Leak or getter? Reading both from the lifetime of an optical module

Four optical modules contain a zeolite-filled polymer that binds water leaking into the cavity. Their seals are alike and their getters differ in thickness alone. The task is to find the leak conductance of the seal, the capacity of the getter and the permeability of its spent part. All readings below were made for this exercise and rounded as data are.

The data

Each getter starts dry. It has one exposed face of area A = 20 mm², and its back and edges are sealed. From time zero the water-vapour pressure outside is p₀ = 5.0 kPa, at a constant temperature. A small sensor in the cavity reports the time t at which the vapour pressure jumps to its outside value.

Module | getter thickness X | time of jump t
1 | 0.10 mm | 6.1 × 10⁶ s
2 | 0.20 mm | 1.42 × 10⁷ s
3 | 0.30 mm | 2.53 × 10⁷ s
4 | 0.40 mm | 3.83 × 10⁷ s

The four times have independent errors of zero mean and the same standard deviation σ = 2 × 10⁵ s. Weighed dry and again after the jump, the getter of module 4 has gained m = 0.95 mg, with a standard uncertainty of 0.02 mg. A, p₀ and the thicknesses are treated as free of error.

One more reading is set aside as a test: just before its jump, the sensor in module 4 showed 3.3 kPa.

Step 1. Build the model

Water is counted by mass. The model has three parameters:

G, the mass flow through the seal per unit pressure difference;
N, the mass of water bound per unit volume of getter;
P, the permeability of spent getter, defined so that mass flux = P × pressure difference / thickness.

All three are constants. The reaction front is sharp: getter behind it is full, getter ahead of it is dry, and the vapour pressure at the front is zero. Vapour stored in the cavity and in the pores of the spent layer is neglected, so the same flow passes the seal, crosses the spent layer and is bound at the front.

Pause and predict: when the front is at depth x, what limits the flow?

Two resistances in series do, 1/G for the seal and x/(PA) for the spent layer. With p the cavity pressure,

flow = G(p₀ − p) = PAp/x = p₀ / [1/G + x/(PA)].

The front advances by dx when it binds a mass NA dx. Hence

NA dx/dt = p₀ / [1/G + x/(PA)].

Separate the variables and integrate from x = 0 to x = X:

t = (NAX/p₀) [1/G + X/(2PA)].

The factor 2 arises because the layer's resistance grows in proportion to x, so its mean over the depth is half its final value. Once the front reaches the back there is no sink left. The flow then stops and p rises to p₀, which is the jump that the sensor reports.

Step 2. Decide what the times can tell

Pause and predict: could module 4 alone, with its weight gain, give both G and P?

It could not, since one time gives one equation for two unknowns. Suppose that you ignored the spent layer and wrote t = m/(p₀G). Module 4 would then give G = 4.96 × 10⁻¹⁸ kg/(s Pa). Keep this value for comparison.

Different thicknesses separate the two resistances. Write the lifetime as

t = aX + bX², with a = NA/(p₀G) and b = N/(2Pp₀).

The leak sets the linear term and the spent layer sets the quadratic one. Equivalently, t/X plotted against X is a straight line with intercept a and slope b.

Step 3. Fit the two coefficients

Pause and predict: should the four points t/X carry equal weight in the fit?

They should not. The times have equal errors σ, so t/X has the error σ/X, and its weight is proportional to X². Weighting in this way is the same as minimising

Σ(t − aX − bX²)².

Setting the derivatives with respect to a and b to zero gives

aS₂ + bS₃ = T₁,
aS₃ + bS₄ = T₂,

where Sₖ = ΣXᵏ, T₁ = ΣXt and T₂ = ΣX²t, summed over the modules. With D = S₂S₄ − S₃² the solution is

a = (S₄T₁ − S₃T₂)/D,
b = (S₂T₂ − S₃T₁)/D.

If all thicknesses were equal, D would vanish: repeating one thickness does not separate a from b, however many modules are used.

The data give

a = 4.80 × 10⁷ s/mm,
b = 1.20 × 10⁸ s/mm².

Compare the fitted times with the readings:

Module | reading | fit
1 | 6.1 × 10⁶ s | 5.99 × 10⁶ s
2 | 1.42 × 10⁷ s | 1.44 × 10⁷ s
3 | 2.53 × 10⁷ s | 2.52 × 10⁷ s
4 | 3.83 × 10⁷ s | 3.83 × 10⁷ s

The sum of squared residuals divided by σ² is 1.61. Four data and two fitted coefficients give this sum an expectation of 2 and, for Gaussian errors, a standard deviation of 2. The fit lies within one standard deviation of the expectation, so the scatter gives no reason to reject the model.

The lifetime per unit thickness, t/X, is plotted against X for the four readings and the weighted fit, with p₀ = 5.0 kPa and A = 20 mm² held fixed. The readings lie close to a straight line. Its intercept a, marked by the horizontal line, is the part due to the seal, and its rise above that level is the part bX due to the spent layer.

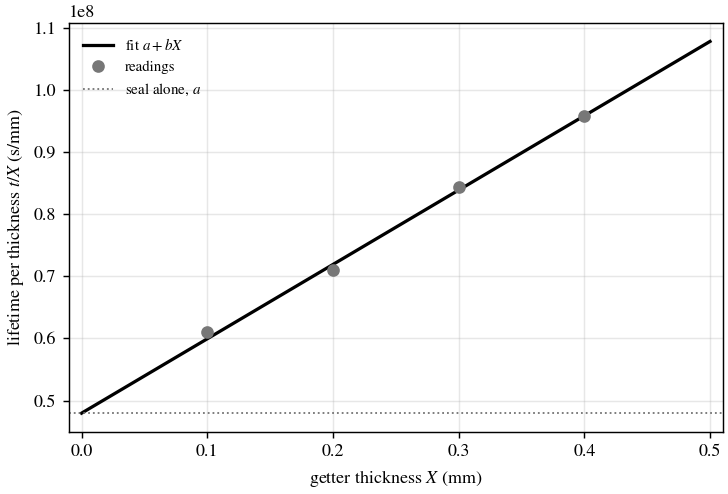

Step 4. Recover the physical parameters

The weight gain gives the capacity, N = m/(AX₄), where X₄ is the thickness in module 4. Solving the definitions of a and b for the other two parameters gives

G = NA/(p₀a),
P = N/(2p₀b).

The results are

N = 119 kg/m³,
G = 9.90 × 10⁻¹⁸ kg/(s Pa),
P = 9.92 × 10⁻¹⁷ kg/(m s Pa).

The value of G kept from Step 2 is too low. It blamed the seal for resistance that belongs to the spent getter.

A useful combination is the length

L = PA/G = a/(2b) = 0.200 mm.

A spent layer of thickness L resists the flow as much as the seal does.

Step 5. Carry the timing errors through

Pause and predict: if the errors happen to make a too large, is b more likely to come out too large or too small?

To find out, write each coefficient as a weighted sum of the times:

a = Σwt, with w = (S₄X − S₃X²)/D,
b = Σvt, with v = (S₂X² − S₃X)/D.

Independent errors of equal size give var(a) = σ²Σw², var(b) = σ²Σv² and cov(a,b) = σ²Σwv. Expand the first sum:

Σw² = (S₄²S₂ − 2S₄S₃² + S₃²S₄)/D² = S₄/D.

The other two follow in the same way, so that

var(a) = σ²S₄/D,
var(b) = σ²S₂/D,
cov(a,b) = −σ²S₃/D.

The covariance is negative: an a that is too large tends to come with a b that is too small. The correlation coefficient is −S₃/√(S₂S₄) = −0.970. The standard uncertainties are 1.5 × 10⁶ s/mm for a and 4.4 × 10⁶ s/mm² for b.

Step 6. Add the weighing error

Let rₘ, rₐ and r_b be the relative standard uncertainties of m, a and b, and let k = cov(a,b)/(ab). To first order, a product or quotient adds or subtracts relative errors. The weighing error is independent of the timing errors, so

r_N = rₘ,
r_G² = rₘ² + rₐ²,
r_P² = rₘ² + r_b².

Parameter | relative standard uncertainty
N | 2.1 %
G | 3.8 %
P | 4.2 %

In both sums the timing term is larger than the weighing term.

Pause and predict: does the weighing error affect L?

It does not. G and P are both proportional to m, so m cancels from PA/G. What remains is

r_L² = rₐ² + r_b² − 2k.

Since k is negative, the last term adds to the error. The relative uncertainty of L is 6.8 %, which is greater than that of G or P.

The errors of G and P are themselves linked. Their relative covariance is rₘ² + k: the shared weighing error pushes them the same way and the fit pushes them apart. Here the fit prevails, and the correlation coefficient is −0.42.

Step 7. Test the model on the reading set aside

Pause and predict: what should the cavity pressure be just before the jump?

From Step 1, p = p₀x/(x + L). Put x = X₄:

p = p₀X₄/(X₄ + L) = 3.33 kPa.

Differentiating with respect to L gives the uncertainty of this prediction,

u(p) = p₀X₄ L r_L/(X₄ + L)² = 0.075 kPa.

The sensor showed 3.3 kPa. The difference is smaller than u(p), so this reading, which played no part in the fit, agrees with the model.

Step 8. Predict a new lifetime

A new module has the same seal and getter area, a getter of thickness Y = 0.50 mm and an outside vapour pressure p₁ = 1.0 kPa. The temperature and the values of N, G and P are taken as unchanged. Since a and b are both proportional to 1/p₀, the lifetime is

t₁ = (p₀/p₁)(aY + bY²) = 2.70 × 10⁸ s.

Pause and predict: will the covariance of a and b widen or narrow the error of t₁?

The variance is

var(t₁) = (p₀/p₁)² [Y² var(a) + Y⁴ var(b) + 2Y³ cov(a,b)].

Both coefficients enter with a plus sign, so their opposed errors partly cancel. The standard uncertainty is 2.0 × 10⁶ s. Leaving out the covariance would give 6.7 × 10⁶ s, more than three times as much.

Last check for yourself: suppose that the balance reads 3 % too high. Which results change?

N, G and P all rise by 3 %. L, the predicted pressure and the predicted lifetime stay as they are, because they depend on a and b and not on m.